DECAY OF HOPPINGS FROM THE COMPLEX BRANCH POINT

1. Premises and conventions

P1. Independent electrons move on an infinite chain of cell length a. Each cell n holds a finite set of orthonormal orbitals |n,σ⟩. The Hamiltonian Ĥ is periodic, real and of finite range. With q = ka, the Bloch states are

|ψ_q⟩ = Σ_(n,σ) e^(iqn) u_σ(q) |n,σ⟩,   M(q) u(q) = ε(q) u(q),

where M_σσ′(q) = Σ_n ⟨0,σ|Ĥ|n,σ′⟩ e^(iqn). M is a polynomial in e^(iq) and e^(−iq), hence analytic for all complex q. For real q it is Hermitian and M(−q) = M(q)*.

P2. The band ε(q) is separated from all others for real q. Its eigenvector u(q) is normalised, smooth and 2π-periodic.

P3. Continued into the upper half plane, the band meets one other band at one point per zone,

q₀ = q_r + iη,   η = ha > 0.

The squared difference of the two eigenvalues has a simple zero there. For some κ > 0 the band is a simple eigenvalue throughout the rest of the strip 0 ≤ Im q ≤ η + κ, cut vertically upward from q₀.

P4 (needed for the Wannier tails, not for the hoppings). The chain has an inversion centre, and the phase of u makes the Wannier function real and even or odd about that centre. For real q this means

u(−q) = u(q)*,   u(−q) = J(q) u(q).

J represents the inversion: it is a permutation matrix whose entries carry signs and integer powers of e^(iq). Both J and its inverse are analytic for all q.

By P1, ε is real and even on the real axis, so its continuation obeys ε(−q*) = ε(q)*. If q₀ is a meeting point, so is −q₀*. One point per zone then requires q_r = 0 or π, and

e^(iq₀n) = (±1)^n e^(−ηn),

with the upper sign for q_r = 0. The symbol ≃ means that the ratio of the two sides tends to 1 as n → ∞.

2. Hoppings and Wannier amplitudes are Fourier coefficients

Define the Wannier function of cell n by an integral over one zone,

|w_n⟩ = (1/2π) ∫ dq e^(−iqn) |ψ_q⟩.

Use ⟨ψ_q|ψ_q′⟩ = 2π δ(q − q′) and Ĥ|ψ_q⟩ = ε(q)|ψ_q⟩. The hopping over the distance R = na and the amplitudes of w₀ are

H(R) ≡ H_n = ⟨w_n|Ĥ|w₀⟩ = (1/2π) ∫ dq e^(iqn) ε(q),   (1)

w_σ(n) = ⟨n,σ|w₀⟩ = (1/2π) ∫ dq e^(iqn) u_σ(q).   (2)

The phase of u drops out of (1) but not out of (2). Since ε is real and even, H_n is real and even in n, and inversion of (1) gives

ε(q) = H₀ + 2 Σ_(n≥1) H_n cos nq.   (3)

Both decay laws thus reduce to one problem: the behaviour of a Fourier coefficient at large n.

3. Lemma: a branch point fixes the tail

Let F(q) be 2π-periodic and analytic in the cut strip of P3. Introduce the local variable

s = i(q − q₀),

which is real and positive directly below q₀. Powers of s are principal values. Suppose that near q₀ the function F is a convergent series of terms c·s^ν with increasing exponents ν > −1. We want F_n = (1/2π) ∫ dq e^(iqn) F(q) for n > 0.

Step 1. Take the zone from q_r − π to q_r + π and push the path up to Im q = η + κ, by Cauchy's theorem. The two vertical sides cancel by periodicity. The top side is of order e^(−(η+κ)n). What remains is a path that runs down the left side of the cut, round q₀, and up the right side. The small circle round q₀ contributes nothing in the limit of zero radius, because ν > −1.

Step 2. On the cut q = q₀ + ip with p > 0, so dq = i dp and e^(iqn) = e^(iq₀n) e^(−np). On the right side s = −p + i0, on the left s = −p − i0. The jump of s^ν, right minus left, is

p^ν (e^(iπν) − e^(−iπν)) = 2i p^ν sin πν.

Step 3. By Watson's lemma the series may be integrated term by term, with the upper limit sent to infinity, to give an asymptotic series in n. One term yields

(1/2π) e^(iq₀n) · i · 2ic sin πν · ∫₀^∞ dp p^ν e^(−np) = −(c/π) sin πν Γ(1+ν) n^(−1−ν) e^(iq₀n).

Step 4. The reflection formula reads Γ(−ν) Γ(1+ν) = −π/sin πν. The rule is therefore

c·s^ν in F  →  c n^(−1−ν) e^(iq₀n)/Γ(−ν) in F_n.   (4)

The position of the singularity sets the exponential; its order sets the power. Terms with ν = 0, 1, 2, … have no jump and contribute nothing.

4. The square root and the hoppings

Near q₀ let Π(q) be the spectral projector onto the two bands that meet. It is a contour integral of the resolvent of M round both eigenvalues. That contour stays clear of the spectrum, so Π is analytic at q₀. The following are then analytic too:

m = ½ tr(MΠ),   K = (M − m)Π,   D = ½ tr K².

Here m is the mean of the two eigenvalues. On the two-dimensional range of Π the matrix K is traceless, with eigenvalues ±(ε − m). Hence

(ε − m)² = D.

By P3, D has a simple zero: D = C²s + O(s²) with C ≠ 0. Choosing the sign of C to match our band,

ε(q) = m(q) + C s^(1/2) [1 + O(s)].   (5)

This is the square-root branch point. The analytic part m has no jump. Apply (4) with ν = 1/2 and Γ(−1/2) = −2√π:

H_n = −(±1)^n [C/(2√π)] n^(−3/2) e^(−ηn) [1 + O(1/n)].   (6)

With R = na and η = ha, under P1–P3,

|H(R)| ∝ R^(−3/2) e^(−hR)   as R → ∞.

5. The fourth root and the Wannier tails

Step 1. The projector onto our band alone is

P = ½ [Π + K/(ε − m)],

since this is 1 on the eigenvector of K with eigenvalue ε − m and 0 on the other. The matrix K(q₀) is not zero: otherwise K = O(s) and D = O(s²), against P3. By (5), P therefore diverges as s^(−1/2).

Step 2. For real q, P = u u†. By P4, u(q)* = J u(q), so P = u uᵀ Jᵀ, with ᵀ the transpose. Thus

u uᵀ = Q,   Q ≡ P (Jᵀ)⁻¹.   (7)

Equation (7) contains no complex conjugate and can be continued to complex q. Q stays symmetric and of rank one, because these properties are analytic identities and tr P = 1 keeps Q from vanishing.

Step 3. A symmetric matrix of rank one has a nonzero diagonal element, say Q_σσ. Then u_σ = √Q_σσ and u_σ′ = Q_σ′σ/u_σ are locally analytic wherever P is. The cut strip is simply connected, so u continues through all of it, and it stays periodic by the identity theorem.

Step 4. Near q₀, s^(1/2) Q is a power series in s^(1/2) whose constant term is nonzero, symmetric and of rank one. Taking the root as in Step 3,

u = s^(−1/4) [b + b′ s^(1/2) + O(s)],   b ≠ 0,

with constant vectors b and b′. The divergence of the projector is shared equally between the two factors u in (7).

Step 5. Apply (4) with ν = −1/4 and ν = +1/4:

w_σ(n) = (±1)^n e^(−ηn) [b_σ n^(−3/4)/Γ(1/4) + b′_σ n^(−5/4)/Γ(−1/4) + O(n^(−7/4))].   (8)

At least one b_σ is nonzero. With x = na, under P1–P4, the amplitude on each such orbital obeys

|w(x)| ∝ x^(−3/4) e^(−hx)   as x → ∞.

The tail at negative x follows by inversion. Hoppings and Wannier function have the same h and different powers.

6. The chain with two sites per cell

Sites A and B have energies +Δ and −Δ. The matrix element is −t₁ between A and B of one cell, and −t₂ between B of cell n and A of cell n + 1, with t₁ ≥ t₂ > 0. Then

M_AA = Δ,   M_BB = −Δ,   M_AB = −f,   M_BA = −g,

f = t₁ + t₂ e^(−iq),   g = t₁ + t₂ e^(iq).

M² is E² times the unit matrix, so the bands are ±E, with

E² = Δ² + fg = Δ² + t₁² + t₂² + 2t₁t₂ cos q.

Take the lower band, ε = −E, and suppose the gap E_g = 2E(π) is open. The bands meet where E² = 0. This requires cos q to be real and less than −1, so q₀ = π + iη. Since cos(π + iη) = −cosh η,

cosh η = (Δ² + t₁² + t₂²)/(2t₁t₂).   (9)

Dimerised chain (Δ = 0, t₁ > t₂). The right side of (9) is ½(t₁/t₂ + t₂/t₁). Hence

ha = ln(t₁/t₂).   (10)

Ionic chain (t₁ = t₂ = t, Δ > 0). Equation (9) becomes

cosh(ha) = 1 + Δ²/(2t²),   (11)

or equivalently sinh(ha/2) = Δ/(2t).

For the dimerised chain write t₁ = t + δ and t₂ = t − δ. Then E_g = 4δ and ha = 2 artanh(δ/t). For the ionic chain E_g = 2Δ and ha = 2 arsinh(Δ/2t). To first order in the gap both give ha = E_g/(2t), so the decay length 1/h diverges as the gap closes.

Amplitude of the hoppings. Put λ = e^(−η) and τ² = t₁t₂/λ. By (9),

E² = 2t₁t₂ (cosh η + cos q) = τ² (1 + λe^(−iq)) (1 + λe^(iq)).

For the dimerised chain λ = t₂/t₁ and τ = t₁. The first bracket has a simple zero at q₀ and the second has none in the upper half plane, so P3 holds. It is useful to treat the family

G(ν,μ) = (1 + λe^(−iq))^ν (1 + λe^(iq))^μ,

of which ε = −τ G(1/2,1/2) is one member. Expand both factors by the binomial series, which converges for real q since λ < 1. Collect the coefficient of e^(−iqn), for n ≥ 0:

G_n(ν,μ) = Σ_(j≥0) binom(ν,n+j) binom(μ,j) λ^(n+2j) = binom(ν,n) λ^n ₂F₁(−μ, n−ν; n+1; λ²).   (12)

Here binom(ν,n) = ν(ν−1)…(ν−n+1)/n!, and ₂F₁ is the Gauss hypergeometric series.

For large n use λe^(−iq) = −e^(−s) and λe^(iq) = −λ²e^s. These give

G = (1 − e^(−s))^ν (1 − λ²e^s)^μ = (1 − λ²)^μ s^ν [1 − βs + O(s²)],

β = ν/2 + μλ²/(1 − λ²).

Apply (4) to both terms, using 1/Γ(−ν−1) = −(ν+1)/Γ(−ν):

G_n = (−λ)^n (1 − λ²)^μ [n^(−1−ν)/Γ(−ν)] [1 + (ν+1)β/n + O(1/n²)].   (13)

For ν = μ = 1/2, β = (1 + λ²)/[4(1 − λ²)] = ¼ coth η. Therefore

H_n = (−1)^n A n^(−3/2) e^(−ηn) [1 + 3 coth η/(8n) + O(1/n²)],   (14)

A = τ √(1 − λ²)/(2√π) = √(2t₁t₂ sinh η)/(2√π).

This is (6) with C = −√(2t₁t₂ sinh η). For the dimerised chain |C| = √(t₁² − t₂²); for the ionic chain |C| = t √(2 sinh η). The first correction is small when n ≫ coth η, which for a small gap means R ≫ 1/h.

Truncation error. In this model E grows as e^(Im q/2) far from the real axis. For n ≥ 1 the top side of the path in Section 3 can therefore be sent to infinity, where it vanishes. The jump across the cut then gives the whole coefficient:

H_n = (−λ)^n (τ/π) ∫₀^∞ dp e^(−np) √[(e^p − 1)(1 − λ²e^(−p))].   (15)

The integral is positive and decreases with n. So the signs alternate, and |H_(n+1)| < λ|H_n|. Now drop all hoppings with n > N from (3). At q = π every dropped term is positive, so the error of the band is largest there. A geometric series bounds it:

err_N = ε(π) − H₀ − 2 Σ_(n=1…N) (−1)^n H_n = 2 Σ_(n>N) |H_n| < 2|H_(N+1)|/(1 − λ).   (16)

7. Wannier functions of the two chains

Dimerised chain. The equation Mu = −Eu gives u_A/u_B = f/E = (f/g)^(1/2). For real q, g = f*, so this ratio is a pure phase. Share it equally between the sites:

u_A = G(1/4,−1/4)/√2,   u_B = G(−1/4,1/4)/√2.

Reversing q conjugates both components and also exchanges them. P4 holds, with J the exchange of A and B, and w₀ is even about the centre of the strong bond. From (13), for n → +∞,

w_B(n) ≃ (−1)^n (1 − λ²)^(1/4) n^(−3/4) e^(−ηn)/[√2 Γ(1/4)],   (17)

w_A(n) ≃ (−1)^n (1 − λ²)^(−1/4) n^(−5/4) e^(−ηn)/[√2 Γ(−1/4)].   (18)

This is (8) with b_A = 0. The x^(−3/4) tail lies on the B sites to the right. Since w_A(−n) = w_B(n), it lies on the A sites to the left.

The power depends on P4. Multiply u by G(−1/4,1/4), which is a smooth periodic phase for real q. The new components are 1/√2 and G(−1/2,1/2)/√2. By (13) the right-hand tail becomes n^(−1/2) e^(−ηn), while every H_n is unchanged. This Wannier function is no longer even or odd.

Ionic chain. The normalised eigenvector of the lower band is

u_B = √[(1 + Δ/E)/2],   u_A = f u_B/(Δ + E).

Here g = e^(iq) f, so P4 holds with J = diag(e^(iq), 1), and w₀ is even about a B site. Near q₀, E ≈ |C| s^(1/2), which gives

b_B = √[Δ/(2|C|)],   b_A/b_B = f(q₀)/Δ = t(1 − e^η)/Δ = −e^(η/2).

The last step uses Δ = 2t sinh(η/2). Both components of b are nonzero, so both sublattices carry the x^(−3/4) e^(−hx) tail.

8. Numerical illustration: a model of trans-polyacetylene

Take the dimerised chain with one π orbital per carbon atom. The assumed parameters are t = 2.5 eV, δ = 0.35 eV and a cell length a = 0.25 nm. All results below belong to this model.

The hoppings are t₁ = 2.85 eV and t₂ = 2.15 eV, and the gap is E_g = 1.40 eV. From (10),

λ = 0.7544,   ha = 0.2819,   h = 1.13 nm⁻¹.

The decay length is 1/h = 0.887 nm, or 3.55 cells. The amplitude in (14) is A = 0.528 eV, and the correction factor is 1 + 1.37/n.

In the table H_n is computed from (12). "Ratio" is H_n divided by the leading term of (14), and "factor" is 1 + 3 coth η/(8n).

n      H_n (meV)      ratio      factor
1      −992      2.491      2.366
2      171      1.607      1.683
5      −14.4      1.246      1.273
10      1.12      1.128      1.137
20      0.0224      1.066      1.068
40      2.74 × 10⁻⁵      1.033      1.034

The Wannier amplitudes, also from (12), are w_B(10) = 0.00170 and w_A(10) = −5.87 × 10⁻⁴. Their ratios to the leading forms (17) and (18) are 1.011 and 0.983.

The magnitudes |H_n|/t₁ and |w_B(n)|, multiplied by e^(ηn) to remove their common exponential, are plotted against n on logarithmic axes for λ = 0.7544, with (12) interpolated smoothly between integer n. They approach straight lines of different slope: −3/2 for the hoppings and −3/4 for the Wannier tail. The Wannier amplitude lies close to its leading form from the first cells on, whereas the hopping starts a factor of 2.5 above its own and approaches it only for n ≫ coth η.

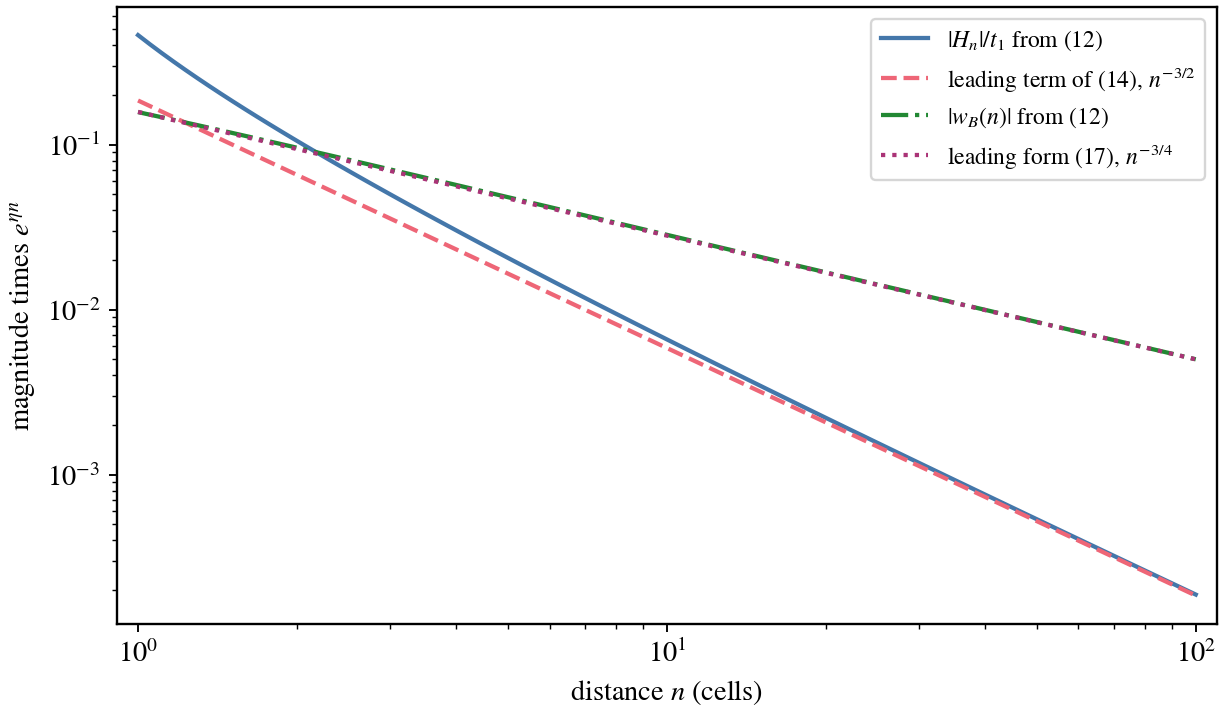

The power law affects a decay constant read from neighbouring hoppings. By (14),

ln|H_n/H_(n+1)| = ha + (3/2) ln(1 + 1/n) + O(1/n²).

At n = 10 the left side is 0.435, which exceeds ha by 54 %. Subtracting the logarithmic term leaves 0.292, against ha = 0.282.

Finally, keep the hoppings up to N = 10, a range of 2.50 nm. The first one dropped has |H₁₁| = 0.727 meV. By (16) the largest error of the valence band lies at the zone boundary and is 4.40 meV, below the bound of 5.92 meV.